## Maxwell–Wagner charge and relaxation time of a leaky bilayer

Two ohmic dielectric layers in series divide a suddenly applied voltage first according to their permittivities and finally according to their conductivities. The passage from the first division to the second requires charge at the interface between them. This section derives that charge, its time constant and the accompanying current.

### Premises and conventions

The stack consists of two plane, homogeneous layers between two metal electrodes. The coordinate $x$ runs from the electrode on layer 1, through layer 1 and then layer 2, to the electrode on layer 2. Layer $i$ has thickness $d_i$, absolute permittivity $\varepsilon_i=\kappa_i\varepsilon_0$ and conductivity $\sigma_i$, where $\kappa_i$ is the relative permittivity. All six quantities are positive and constant in time. The premises are as follows.

1. The fields point along $x$ and depend on $x$ and $t$ alone. They are electrostatic: the line integral of the field across the stack equals the applied voltage.
2. In each layer the displacement is $\varepsilon_iE_i$ and the conduction current density is $\sigma_iE_i$. The electrodes supply and accept this current without a voltage drop of their own.
3. The electrodes have equal work functions, and the stack contains no dipole layer. The voltage between the electrodes therefore equals the potential drop across the two layers.
4. Before the voltage is applied, the layers and their interface carry no net charge.
5. At $t=0$ the electrode on layer 1 is raised to the potential $V$ relative to the electrode on layer 2. The voltage then stays constant.

Fields and currents are counted positive in the direction of increasing $x$, so a positive $V$ drives a positive current from layer 1 to layer 2. The symbol $q$ denotes the net charge per area at the interface. Currents and charges are given per area throughout.

### Why the charge sits at the interface

Inside layer $i$, let $\rho$ be the net charge density. Gauss's law and charge conservation read

$$
\frac{\partial(\varepsilon_iE_i)}{\partial x}=\rho,\qquad
\frac{\partial\rho}{\partial t}+\frac{\partial(\sigma_iE_i)}{\partial x}=0 .
$$

Because $\varepsilon_i$ and $\sigma_i$ do not vary within the layer, the first equation gives $\partial E_i/\partial x=\rho/\varepsilon_i$. Insertion into the second gives

$$
\frac{\partial\rho}{\partial t}=-\frac{\sigma_i}{\varepsilon_i}\,\rho,
\qquad
\rho(x,t)=\rho(x,0)\,e^{-\sigma_it/\varepsilon_i}.
$$

By premise 4, $\rho(x,0)=0$, and hence $\rho=0$ at all later times. Gauss's law then makes $E_i$ independent of $x$ within each layer. Two functions of time, $E_1(t)$ and $E_2(t)$, describe the field in the whole stack.

At the interface the material constants jump, and the argument for the interior does not apply. Take a thin box of unit area that encloses the interface, with one face in each layer. Gauss's law for this box gives

$$
q=\varepsilon_2E_2-\varepsilon_1E_1. \tag{1}
$$

The conduction current $\sigma_1E_1$ enters the box from layer 1, and $\sigma_2E_2$ leaves it into layer 2. Charge conservation therefore gives

$$
\frac{dq}{dt}=\sigma_1E_1-\sigma_2E_2. \tag{2}
$$

The third relation is the voltage condition of premise 1:

$$
d_1E_1+d_2E_2=V. \tag{3}
$$

Equations (1) to (3) determine the two fields and the charge once the initial value of $q$ is known.

### The fields for a given interface charge

Equations (1) and (3) are linear in $E_1$ and $E_2$. From (3),

$$
E_2=\frac{V-d_1E_1}{d_2}.
$$

Inserting this in (1) and multiplying by $d_2$ gives

$$
d_2q=\varepsilon_2V-(\varepsilon_2d_1+\varepsilon_1d_2)E_1 .
$$

With the abbreviation

$$
M=\varepsilon_1d_2+\varepsilon_2d_1
$$

the field in layer 1 is

$$
E_1=\frac{\varepsilon_2V-d_2q}{M}. \tag{4}
$$

Returning to (3), one finds

$$
E_2=\frac{1}{d_2}\left[V-\frac{d_1\varepsilon_2V-d_1d_2q}{M}\right]
=\frac{(M-\varepsilon_2d_1)V+d_1d_2q}{d_2M}.
$$

Since $M-\varepsilon_2d_1=\varepsilon_1d_2$, this becomes

$$
E_2=\frac{\varepsilon_1V+d_1q}{M}. \tag{5}
$$

The signs follow the geometry. Positive interface charge lowers the field in layer 1, which points towards the charge for $V>0$ and $q=0$, and raises the field in layer 2, which points away from it. The two changes in potential drop, $-d_1d_2q/M$ and $+d_1d_2q/M$, cancel, as a fixed total voltage requires.

### The equation of motion of the charge

Insert (4) and (5) in (2):

$$
\frac{dq}{dt}
=\frac{\sigma_1(\varepsilon_2V-d_2q)-\sigma_2(\varepsilon_1V+d_1q)}{M}.
$$

Collecting the terms in $V$ and in $q$ suggests two further abbreviations,

$$
N=\sigma_1d_2+\sigma_2d_1,\qquad
\Delta=\varepsilon_2\sigma_1-\varepsilon_1\sigma_2,
$$

with which

$$
\frac{dq}{dt}=\frac{\Delta}{M}V-\frac{N}{M}q. \tag{6}
$$

The coefficient of $q$ is the negative of a rate. Its inverse is the relaxation time

$$
\boxed{\;\tau=\frac{M}{N}
=\frac{\varepsilon_1d_2+\varepsilon_2d_1}{\sigma_1d_2+\sigma_2d_1}\;} \tag{7}
$$

Both $M$ and $N$ are positive, so $\tau$ is positive and a deviation from the steady state decays.

### The initial value after a voltage step

The charge just after the step follows from (6) if the step is treated as the limit of a short rise. Equations (1) to (3) hold at each instant for a time-dependent voltage $v(t)$, so (6) holds with $V$ replaced by $v(t)$. Let $v$ rise monotonically from zero to $V$ during the interval from $0$ to $\delta$. Multiplication of (6) by $e^{t/\tau}$ turns its left side and the term in $q$ into a total derivative:

$$
\frac{d}{dt}\left(q\,e^{t/\tau}\right)=\frac{\Delta}{M}\,v(t)\,e^{t/\tau}.
$$

Integration from $0$ to $\delta$, with $q(0)=0$ before the rise, gives

$$
q(\delta)=\frac{\Delta}{M}\int_0^\delta e^{-(\delta-t')/\tau}\,v(t')\,dt'.
$$

The exponential does not exceed one in this interval, and $|v|$ does not exceed $|V|$. Therefore

$$
|q(\delta)|\le\frac{|\Delta|\,|V|}{M}\,\delta ,
$$

which tends to zero with $\delta$. An ideal step thus leaves $q(0^+)=0$. Equations (4) and (5) then give the initial fields

$$
E_1(0^+)=\frac{\varepsilon_2V}{M},\qquad
E_2(0^+)=\frac{\varepsilon_1V}{M}. \tag{8}
$$

They satisfy $\varepsilon_1E_1=\varepsilon_2E_2$, the division of voltage between two ideal capacitors in series.

### The charge as a function of time

Setting $dq/dt=0$ in (6) gives the steady value

$$
\boxed{\;q_\infty=\frac{\Delta}{N}V
=\frac{V(\varepsilon_2\sigma_1-\varepsilon_1\sigma_2)}{d_1\sigma_2+d_2\sigma_1}\;} \tag{9}
$$

In terms of $q_\infty$, equation (6) reads

$$
\frac{d}{dt}(q-q_\infty)=-\frac{q-q_\infty}{\tau}.
$$

Its solution is $q-q_\infty=[q(0^+)-q_\infty]e^{-t/\tau}$. With $q(0^+)=0$,

$$
q(t)=q_\infty\left(1-e^{-t/\tau}\right). \tag{10}
$$

The time at which the charge has reached the fraction $f$ of its steady value, with $0<f<1$, follows from $1-e^{-t_f/\tau}=f$:

$$
t_f=-\tau\ln(1-f). \tag{11}
$$

The steady fields provide a second route to (9). When $q$ no longer changes, (2) gives $\sigma_1E_1=\sigma_2E_2$. Together with (3) this yields

$$
E_{1,\infty}=\frac{\sigma_2V}{N},\qquad
E_{2,\infty}=\frac{\sigma_1V}{N}. \tag{12}
$$

Insertion in (1) gives $q_\infty=(\varepsilon_2\sigma_1-\varepsilon_1\sigma_2)V/N$, in agreement with (9).

### The sign of the charge and the bounds on the time constant

Each layer has its own dielectric relaxation time, $\tau_i=\varepsilon_i/\sigma_i$. The steady current density through the stack is, from (12),

$$
J_\infty=\sigma_1E_{1,\infty}=\frac{\sigma_1\sigma_2V}{N}. \tag{13}
$$

Factoring $\sigma_1\sigma_2$ out of $\Delta$ gives $\Delta=\sigma_1\sigma_2(\tau_2-\tau_1)$, and (9) becomes

$$
q_\infty=J_\infty(\tau_2-\tau_1). \tag{14}
$$

For $V>0$ the interface charge is positive if layer 2 has the longer relaxation time and negative if layer 1 has it. It vanishes if the two times are equal. A difference in permittivity alone or in conductivity alone produces charge, but differences in both can compensate each other.

The time constant of the bilayer can also be written with $\tau_1$ and $\tau_2$. Replacing $\varepsilon_i$ by $\sigma_i\tau_i$ in (7) gives

$$
\tau=\frac{\sigma_1d_2\,\tau_1+\sigma_2d_1\,\tau_2}{\sigma_1d_2+\sigma_2d_1}. \tag{15}
$$

This is an average of $\tau_1$ and $\tau_2$ with positive weights. The relaxation time of the bilayer consequently lies between those of its layers, and equals both when they coincide.

A limiting case shows what the charge accomplishes. Let $\sigma_1$ tend to zero while $\sigma_2$ stays positive. Then

$$
q_\infty\to-\frac{\varepsilon_1V}{d_1},\qquad
\tau\to\frac{\varepsilon_1d_2+\varepsilon_2d_1}{\sigma_2d_1}.
$$

By (12) the field in layer 2 tends to zero and that in layer 1 to $V/d_1$. The interface charge then acts as the second plate of a capacitor formed by layer 1.

### An independent derivation of the time constant

Per unit area, layer $i$ acts as a capacitance $C_i=\varepsilon_i/d_i$ in parallel with a conductance $G_i=\sigma_i/d_i$. Let $\varphi$ be the potential of the interface relative to the electrode on layer 2. The total current, conduction plus displacement, is continuous at the interface, because the time derivative of (1) combined with (2) gives

$$
\sigma_1E_1+\varepsilon_1\frac{dE_1}{dt}
=\sigma_2E_2+\varepsilon_2\frac{dE_2}{dt}. \tag{16}
$$

With $E_1=(V-\varphi)/d_1$, $E_2=\varphi/d_2$ and constant $V$, this becomes

$$
G_1(V-\varphi)-C_1\frac{d\varphi}{dt}
=G_2\varphi+C_2\frac{d\varphi}{dt}.
$$

The deviation of $\varphi$ from its steady value therefore decays as $e^{pt}$, where $p$ solves

$$
(G_1+pC_1)+(G_2+pC_2)=0. \tag{17}
$$

The root is $p=-(G_1+G_2)/(C_1+C_2)$. Multiplying numerator and denominator by $d_1d_2$ gives $p=-N/M=-1/\tau$. The capacitances add as if in parallel because the voltage source holds both outer electrodes at fixed potentials, so a change in $\varphi$ charges both layers at once.

### The current in the external circuit

The current density $J$ supplied to the electrode on layer 1 changes the electrode charge $\varepsilon_1E_1$ and feeds the conduction current $\sigma_1E_1$. For $t>0$,

$$
J=\sigma_1E_1+\varepsilon_1\frac{dE_1}{dt}. \tag{18}
$$

Equations (4) and (10) give

$$
E_1(t)=E_{1,\infty}+\frac{d_2q_\infty}{M}\,e^{-t/\tau}.
$$

Substitution in (18) yields

$$
J(t)=J_\infty+\left(\sigma_1-\frac{\varepsilon_1}{\tau}\right)
\frac{d_2q_\infty}{M}\,e^{-t/\tau}.
$$

The bracket is evaluated with $1/\tau=N/M$:

$$
\sigma_1-\frac{\varepsilon_1N}{M}
=\frac{\sigma_1(\varepsilon_1d_2+\varepsilon_2d_1)
-\varepsilon_1(\sigma_1d_2+\sigma_2d_1)}{M}
=\frac{d_1\Delta}{M}.
$$

With $q_\infty=\Delta V/N$ the current is

$$
J(t)=J_\infty+\frac{d_1d_2\Delta^2V}{M^2N}\,e^{-t/\tau},\qquad t>0. \tag{19}
$$

The coefficient of the exponential contains $\Delta^2$. For $V>0$ and $\Delta\ne0$ the current therefore falls towards its steady value, whichever sign the interface charge has. The impulse of current at $t=0$, which places the initial charge $\varepsilon_1\varepsilon_2V/M$ on the electrode, is not part of (19).

The charge carried by the decaying part is

$$
Q_a=\int_0^\infty(J-J_\infty)\,dt
=\frac{d_1d_2\Delta^2V}{MN^2}
=\frac{d_1d_2}{M}\frac{q_\infty^2}{V}. \tag{20}
$$

The last form requires $V\ne0$. The external charge $Q_a$ is quadratic in $\Delta$, whereas the interface charge is linear in it; the two must not be equated.

If the electrodes are short-circuited after the steady state has been reached, (6) with $V=0$ gives $q=q_\infty e^{-t/\tau}$, where $t$ now counts from the short circuit. The field in layer 1 is $-d_2q/M$, and (18) gives the current

$$
J(t)=-\frac{d_1d_2\Delta^2V}{M^2N}\,e^{-t/\tau},\qquad t>0.
$$

The discharge transient is the negative of the charging transient. Its time integral returns the charge $Q_a$ to the external circuit.

### Illustration: a SiON/ZrO₂ model stack at 400 K

Let layer 1 be SiON and layer 2 be ZrO₂. A step of 0.2 V is applied, with the electrode on the SiON side positive. The thicknesses are $d_1=$ 1.5 nm and $d_2=$ 5 nm. The relative permittivities are assumed to be $\kappa_1=$ 5 and $\kappa_2=$ 25. The conductivities at 400 K are assumed to be $\sigma_1=$ 10⁻¹³ S cm$^{-1}$ and $\sigma_2=$ 10⁻¹¹ S cm$^{-1}$. The temperature enters through these two conductivities and is held constant. The results belong to this model.

The relaxation times of the separate layers are

- $\tau_1=\varepsilon_1/\sigma_1=$ 4.43 s for SiON,
- $\tau_2=\varepsilon_2/\sigma_2=$ 0.221 s for ZrO₂.

Since $\tau_1>\tau_2$, equation (14) predicts negative interface charge. Equation (9) gives

$q_\infty=$ −5.43 × 10⁻⁷ C cm$^{-2}$,

which corresponds to 3.39 × 10¹² excess elementary negative charges per cm$^2$. Equation (7) gives the time constant

$\tau=$ 0.357 s,

which lies between $\tau_2$ and $\tau_1$, as (15) requires. By (11), the charge reaches the fraction $f=$ 0.99 of its steady value after 1.64 s.

The fields follow from (8) and (12), and the currents from (13) and (19):

| Quantity | Just after the step | Steady state |
|---|---:|---:|
| Field in SiON (V/nm) | 0.0800 | 0.129 |
| Field in ZrO₂ (V/nm) | 0.0160 | 0.00129 |
| External current density (A cm$^{-2}$) | 6.88 × 10⁻⁷ | 1.29 × 10⁻⁷ |

The negative interface charge raises the field in the SiON layer and lowers it in the ZrO₂ layer. The potential drop across the SiON rises from 0.120 V to 0.194 V while the total voltage stays fixed. In the same relaxation the external current falls to the value that both layers carry by conduction.

Inserting the charge (10) in the fields (4) and (5) gives the passage from the capacitive to the resistive division of the voltage. The potential drops $d_1E_1$ and $d_2E_2$ are plotted against the time after the step, with the applied voltage fixed at 0.2 V and the thicknesses, permittivities and conductivities of the model stack. The drop across the SiON rises by as much as that across the ZrO₂ falls, and both changes slow down with the common time constant $\tau=$ 0.357 s, marked by the vertical line.

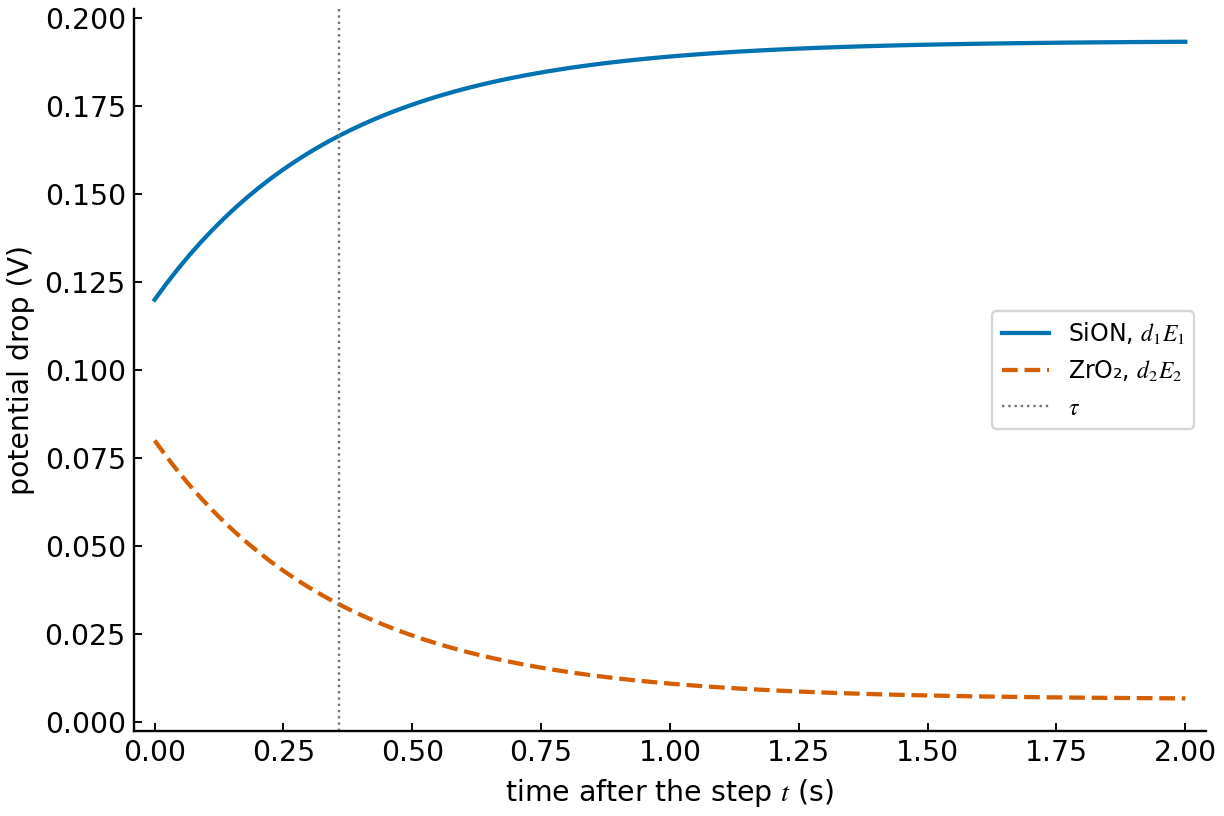

